Functions can be treated as vectors: the integral of a product plays the part of the dot product. Here the unit vector is the 2s core state $c$ of a model atom (nuclear charge 11, a simple screened potential, no relativity). A sphere of radius $R$ cuts it into perpendicular pieces, and the figure stacks their squared lengths, which add to 1.

Inside the sphere, $P$ is the solution of the radial Schrödinger equation at a chosen valence energy, scaled to unit length there whatever energy is chosen. $\dot P$ is its rate of change with that energy. Since $P$ can turn but not stretch, $\dot P$ is perpendicular to it, just as the velocity of a point on a circle is perpendicular to the radius.

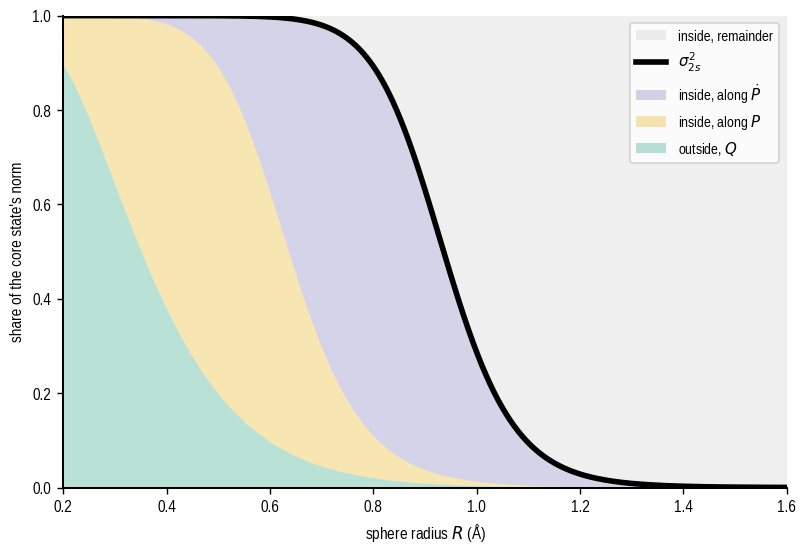

**Exercise**

A trial function $\psi$, also of unit length, is a mixture of $P$ and $\dot P$ inside the sphere. Outside it may have any shape that joins on smoothly. Let $\theta$ be the acute angle between $\psi$ and $c$.

1. For $R=0.8$ Å, find a lower limit for $\theta$.
2. Find the limit at the same radius if $\dot P$ is struck from the mixture.
3. Put $\dot P$ back. How large must the sphere be to restore the limit of part 2?

**Solution**

**1.** Split the core state into $c=c_\parallel+c_\perp$. The part $c_\parallel$ collects everything $\psi$ could share: the piece outside and the pieces along $P$ and $\dot P$. The grey remainder $c_\perp$ is perpendicular to every allowed $\psi$, so only $c_\parallel$ contributes to the dot product:

$$\cos\theta=|\psi\cdot c_\parallel|\le|c_\parallel|=\sqrt{\sigma_{2s}^2}.$$

The black curve is therefore the squared length of the core's "shadow" on the space open to $\psi$. At 0.8 Å its height is about 0.89, so

$$\cos\theta\le\sqrt{0.89}=0.943,\qquad\theta\ge19^\circ.$$

This is a limit, not a prediction: the smooth join at $R$ may keep $\psi$ from pointing exactly along the shadow.

**2.** Without $\dot P$, the blue band joins the unreachable part. The shadow now ends at the top of the yellow band, at about 0.11:

$$\cos\theta\le\sqrt{0.11}=0.33,\qquad\theta\ge71^\circ.$$

One extra direction has opened the way from nearly perpendicular to nearly parallel. The teal band shows that this happens although hardly any of the core lies outside the sphere. A well-enclosed core can still be imitated from within.

**3.** The black curve must come down to the height used in part 2. Follow a horizontal line from the top of the yellow band at 0.8 Å to the right, through the blue, until it meets the black curve. This happens at $R\approx1.1$ Å.

The sphere must grow by about 0.3 Å to offset the freedom that $\dot P$ brings. Beyond that radius the shadow keeps shrinking, and every allowed $\psi$ is forced ever closer to a right angle with the core, though nobody has made it orthogonal by hand.